# Thickness taper of a released silicon sheet

**The statement under comment.** A silicon sheet of width $W$ lies between two SiGe layers of the same width. An etchant enters the SiGe from both long edges. The etch removes SiGe $S$ times faster than silicon and runs for a fraction $o$ longer than the time needed to clear the SiGe. The total silicon thickness removed is then

$$\Delta_{\text{edge}}=\frac{(1+o)W}{S},\qquad \Delta_{\text{centre}}=\frac{oW}{S},\qquad \Delta_{\text{edge}}-\Delta_{\text{centre}}=\frac{W}{S}.$$

The last quantity is the taper: the amount by which the sheet is thicker at its centre than at its edges. The comments below supply the premises, the steps between them, and the changes that follow when a premise is replaced.

## Comment 1. The premises behind the three formulas

The cross-section is taken perpendicular to the channel length, and nothing varies along that length. Let $x$ run across the sheet from one edge to the other, $0\le x\le W$, and let

$$s=\min(x,\,W-x)$$

be the distance to the nearer original edge. Thus $s=0$ at either edge and $s=W/2$ at the centre. The initial silicon thickness $H$ is uniform. The premises are these.

1. **Lateral front.** From time $t=0$ a vertical SiGe front moves inward from each edge at constant speed $r$.
2. **Exposure.** Silicon next to SiGe is untouched until the front has passed. From then on it is exposed to the same etchant.
3. **Silicon loss.** An exposed upper or lower silicon face recedes vertically at constant speed $v$. The side faces of the sheet are held fixed.
4. **Two covered faces.** Both the upper and the lower face of the sheet are initially covered by SiGe, and the fronts above and below move together.
5. **Survival.** The sheet is thick enough that its two faces do not meet.

The selectivity is the ratio of speeds,

$$S=\frac{r}{v},\qquad S>1.$$

It compares a lateral speed in SiGe with a vertical speed in silicon. Those are the two motions that compete in this geometry, so the ratio needed here is the one between them.

## Comment 2. "From both edges": where the factor one half enters

The front from the nearer edge reaches position $s$ after travelling the distance $s$. The arrival time is therefore

$$t_a(s)=\frac{s}{r}.$$

The two fronts meet where $s$ is largest, at $s=W/2$. This defines the clearing time

$$t_c=\frac{W}{2r}.$$

Each front crosses half of the sheet. Using $W/r$ instead would describe an etch that enters from one edge and would double the clearing time.

The overetch is a fraction of the clearing time, so that the total etch time is

$$T=(1+o)\,t_c=\frac{(1+o)W}{2r},\qquad o\ge 0.$$

With this convention $o=0$ means that the etch stops at the instant the fronts meet.

## Comment 3. "Total thickness": where the factor one half disappears

A silicon face at position $s$ is exposed from $t_a(s)$ until $T$. The duration is

$$T-t_a(s)=\frac{1}{r}\left[\frac{(1+o)W}{2}-s\right].$$

It is not negative, because $s\le W/2$ and $o\ge0$. Multiplication by $v=r/S$ gives the loss from one face,

$$d(s)=v\,[T-t_a(s)]=\frac{1}{S}\left[\frac{(1+o)W}{2}-s\right].$$

The speed $r$ has cancelled. The loss depends on lengths, on the selectivity and on the overetch fraction, but not separately on how fast the process runs.

By premise 4 the lower face has the same history as the upper one. The total thickness removed is

$$\Delta(s)=2d(s)=\frac{(1+o)W-2s}{S}.$$

Setting $s=0$ gives $\Delta_{\text{edge}}=(1+o)W/S$. Setting $s=W/2$ gives $\Delta_{\text{centre}}=oW/S$. Subtraction gives the taper $W/S$.

Two factors have met here: one half from the two fronts, and two from the two faces. They cancel in the total taper. The taper of a single face is $W/(2S)$.

The thickness that remains is $H-\Delta(s)$. Since $\Delta$ is largest at $s=0$, premise 5 reads

$$H>\frac{(1+o)W}{S}.$$

## Comment 4. The shape between edge and centre

The loss $\Delta(s)$ is linear in $s$. Each half of the sheet is therefore a wedge whose thickness rises toward the centre with slope

$$\frac{d}{ds}\,[H-\Delta(s)]=\frac{2}{S}.$$

This slope does not contain $W$. The width enters the taper because the slope acts over the distance $W/2$, and $(2/S)(W/2)=W/S$.

The average loss across the width follows from one half of the sheet, the other half being its mirror image:

$$\overline{\Delta}=\frac{2}{W}\int_0^{W/2}\frac{(1+o)W-2s}{S}\,ds
=\frac{2}{WS}\left[\frac{(1+o)W^2}{2}-\frac{W^2}{4}\right]
=\frac{W}{S}\left(o+\frac12\right).$$

The average is midway between the edge and centre losses, as it must be for a linear profile. It grows with overetch, while the taper does not. A longer etch thus thins the sheet without changing the difference in thickness between centre and edge. The relative taper, $(W/S)/(H-\Delta_{\text{centre}})$, does increase, because its denominator falls.

## Comment 5. "Does not depend on overetch": the reason, and the starting point

Once the fronts have met, every part of both faces is exposed. In any later interval the edge and the centre lose the same thickness, and their difference is frozen. The taper is therefore the silicon lost at the edge before clearing.

This argument survives a silicon etch speed that changes with time. Let $v(t)$ be the same at all exposed points. Then

$$\Delta_{\text{edge}}-\Delta_{\text{centre}}
=2\int_0^T v\,dt-2\int_{t_c}^T v\,dt
=2\int_0^{t_c}v\,dt .$$

The end time $T$ has dropped out. If the SiGe speed changes as well, but with a fixed ratio $r(t)=S\,v(t)$, then the distance travelled by each front up to clearing is

$$\int_0^{t_c}r\,dt=\frac W2,
\qquad\text{so}\qquad
2\int_0^{t_c}v\,dt=\frac{2}{S}\cdot\frac{W}{2}=\frac WS .$$

The taper keeps its value under a common drift of both speeds. The centre loss becomes $(2/S)\int_{t_c}^{T}r\,dt$. It equals $oW/S$ if $o$ is redefined through the etched distance, $\int_{t_c}^{T}r\,dt=oW/2$, instead of through time.

The independence begins at clearing. Suppose, with constant speeds again, that the etch stops early, which corresponds to $-1\le o<0$. The centre is then still covered and loses nothing, while the edge loses $2vT$. The difference is

$$2vT=\frac{(1+o)W}{S},\qquad -1\le o\le 0.$$

It rises linearly from zero and reaches $W/S$ at $o=0$. From there on it stays constant.

The difference between edge and centre loss climbs together with the edge loss until the fronts meet, then turns flat as the centre loss begins to rise in parallel with the edge loss. The three quantities are plotted against the overetch fraction in units of $W/S$, with $W$ and $S$ held fixed, for constant speeds and a sheet covered on both faces.

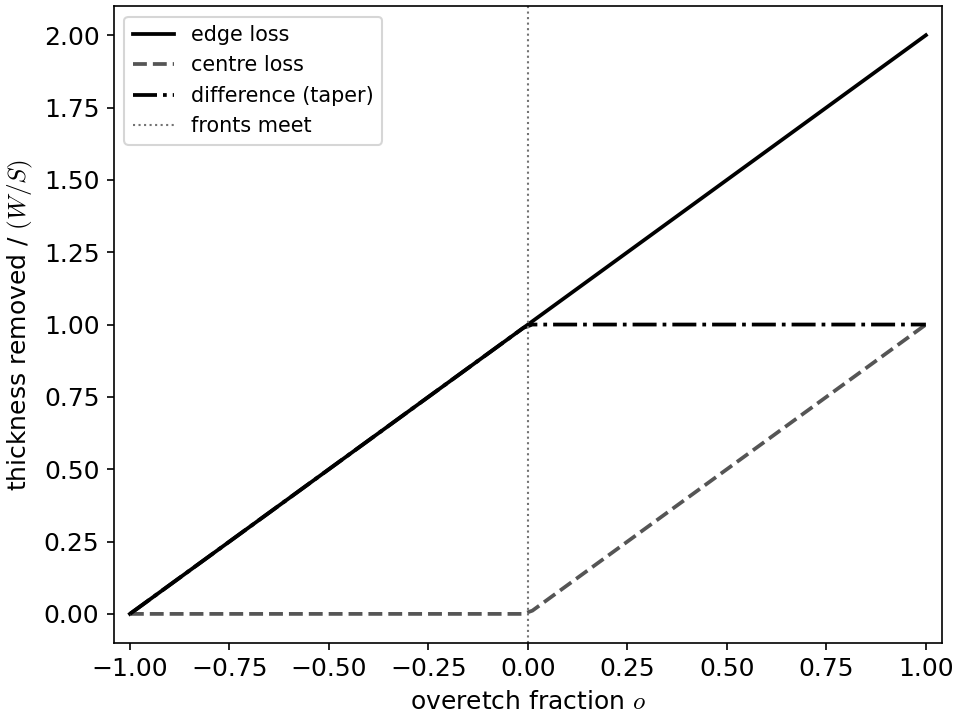

## Comment 6. A front that slows down as it goes deeper

Premise 1 gives the front a constant speed. Replace it by a speed that falls with the depth already etched,

$$r(s)=\frac{r_0}{1+s/\ell},$$

where $\ell>0$ is a length and $r_0$ is the speed at the edge. The silicon speed $v$ remains constant and uniform. The arrival time is the sum of the times spent in each element of the path:

$$t_a(s)=\int_0^s\frac{1+s'/\ell}{r_0}\,ds'
=\frac{1}{r_0}\left(s+\frac{s^2}{2\ell}\right).$$

At $s=W/2$ this gives

$$t_c=\frac{W}{2r_0}\left(1+\frac{W}{4\ell}\right).$$

By Comment 5 the taper is $2vt_c$. With $S_0=r_0/v$, the selectivity at the edge,

$$\Delta_{\text{edge}}-\Delta_{\text{centre}}=\frac{W}{S_0}\left(1+\frac{W}{4\ell}\right).$$

The taper now grows faster than linearly with width, and it is still independent of overetch. The form $W/S$ can be retained if $S$ is defined with the mean front speed up to clearing, $S=(W/2)/(v\,t_c)$. The profile between edge and centre is then quadratic in $s$, since $t_a(s)$ is.

## Comment 7. A sheet with one face open from the start

Premise 4 fails for a top sheet that has no SiGe above it and whose upper face is open to the etchant from $t=0$. That face loses $vT$ at every position. The lower face has the history described in Comment 3. The total losses are

$$\Delta_{\text{edge}}=vT+vT=\frac{(1+o)W}{S},$$

$$\Delta_{\text{centre}}=vT+v(T-t_c)=\frac{(1+2o)W}{2S}.$$

Their difference is $W/(2S)$. Compared with a sheet covered on both faces, this one has the same edge thickness, a thinner centre and half the taper.

## Comment 8. Silicon recedes along its normal, not along the vertical

Premise 3 lets silicon recede vertically and holds its side faces fixed. Now let silicon etch isotropically: every exposed silicon surface, side faces included, recedes along its own normal at speed $v$. The SiGe speed is again constant, with $r=Sv$.

By Huygens' principle a point in the solid is removed at the least travel time from the surfaces open at $t=0$, with speed $r$ in SiGe and $v$ in silicon. Since no speed exceeds $r$, an interface point at distance $s'$ from the nearer edge cannot be reached before $s'/r$. The straight path through SiGe attains that time.

Consider a silicon point at distance $s$ from the nearer edge and at depth $y$ below the upper interface. A path that enters silicon through this interface, at distance $s'$ from the same edge, takes the time

$$t=\frac1r\left[s'+S\sqrt{(s-s')^2+y^2}\,\right].$$

Put $q=\sqrt{S^2-1}$. The vectors $(1,q)$ and $(s-s',y)$ have lengths $S$ and $\sqrt{(s-s')^2+y^2}$. The Cauchy–Schwarz inequality states that the product of the lengths is at least the scalar product:

$$S\sqrt{(s-s')^2+y^2}\;\ge\;(s-s')+q\,y .$$

Hence

$$t\ge\frac{s+q\,y}{r}.$$

Equality holds when the vectors are parallel, that is for $s'=s-y/q$, provided this is not negative. A path that starts from the farther edge obeys the same bound with $W-s$ in place of $s$, and $W-s\ge s$. It cannot be faster.

Let $L=rT=(1+o)W/2$. Setting the least time equal to $T$ gives the depth of the etched face:

$$y(s)=\frac{L-s}{\sqrt{S^2-1}} .$$

The vertical model has $S$ in the place of $\sqrt{S^2-1}$. The difference is one of angle. The face is inclined by $\theta$ with $\tan\theta=1/\sqrt{S^2-1}$, which is the same as $\sin\theta=1/S$. A face that recedes along its normal at speed $v$ moves vertically at $v/\cos\theta$, and this raises the loss by the factor $1/\cos\theta=S/\sqrt{S^2-1}$.

## Comment 9. What "edge" means when the side faces recede too

In the isotropic model the side faces are open from $t=0$ and recede by

$$s_e=vT=\frac LS=\frac{(1+o)W}{2S}.$$

The silicon at $s<s_e$ is gone, so the edge of the surviving sheet lies at $s=s_e$. The condition $s'\ge0$ from Comment 8 must be checked on the surviving face. There $y/q=(L-s)/q^2$, and $s\ge(L-s)/q^2$ is equivalent to $s\ge L/S^2$. Since $s\ge L/S>L/S^2$, the condition holds, and the straight profile extends to the new edge.

A centre survives if $s_e<W/2$, that is if $1+o<S$. The lower face is the mirror image of the upper one as long as the two do not meet. The taper between the new edge and the centre is

$$2\,[\,y(s_e)-y(W/2)\,]
=\frac{2}{\sqrt{S^2-1}}\left(\frac W2-\frac LS\right)
=\frac WS\;\frac{1-(1+o)/S}{\sqrt{1-1/S^2}} .$$

The factor that multiplies $W/S$ has the expansion

$$1-\frac{1+o}{S}+O\!\left(\frac1{S^2}\right)$$

at fixed $o$. The first correction comes from the lost side strips, where the sheet would have been thinnest. The tilt of the faces enters at second order. Thus $W/S$ is the leading term for large $S$, and overetch re-enters the taper at relative order $1/S$. The independence from overetch stated at the outset belongs to fixed positions across the sheet. It does not extend to an edge that itself moves during the overetch.

## Comment 10. A sheet in numbers

Take a sheet of width $W=$ 50 nm released at selectivity $S=$ 100. The overetch fraction $o=$ 0.3 and the initial thickness $H=$ 6 nm are assumed parameters of the model. Both faces are covered by SiGe at the start, and the premises of Comment 1 apply.

| Quantity | Formula | Value (nm) |
|---|---|---|
| Loss at the edge | $(1+o)W/S$ | 0.650 |
| Loss at the centre | $oW/S$ | 0.150 |
| Thickness left at the edge | $H-(1+o)W/S$ | 5.35 |
| Thickness left at the centre | $H-oW/S$ | 5.85 |
| Taper | $W/S$ | 0.500 |

The edge loss is smaller than $H$, so the sheet survives. Doubling the overetch fraction to 0.600 raises the edge loss to 0.800 nm and the centre loss to 0.300 nm. Their difference remains 0.500 nm.

With isotropic silicon etching and the original overetch, each side face recedes by 0.325 nm. The taper measured from the new edge to the centre is 0.4935 nm, which is 1.30 % less than $W/S$.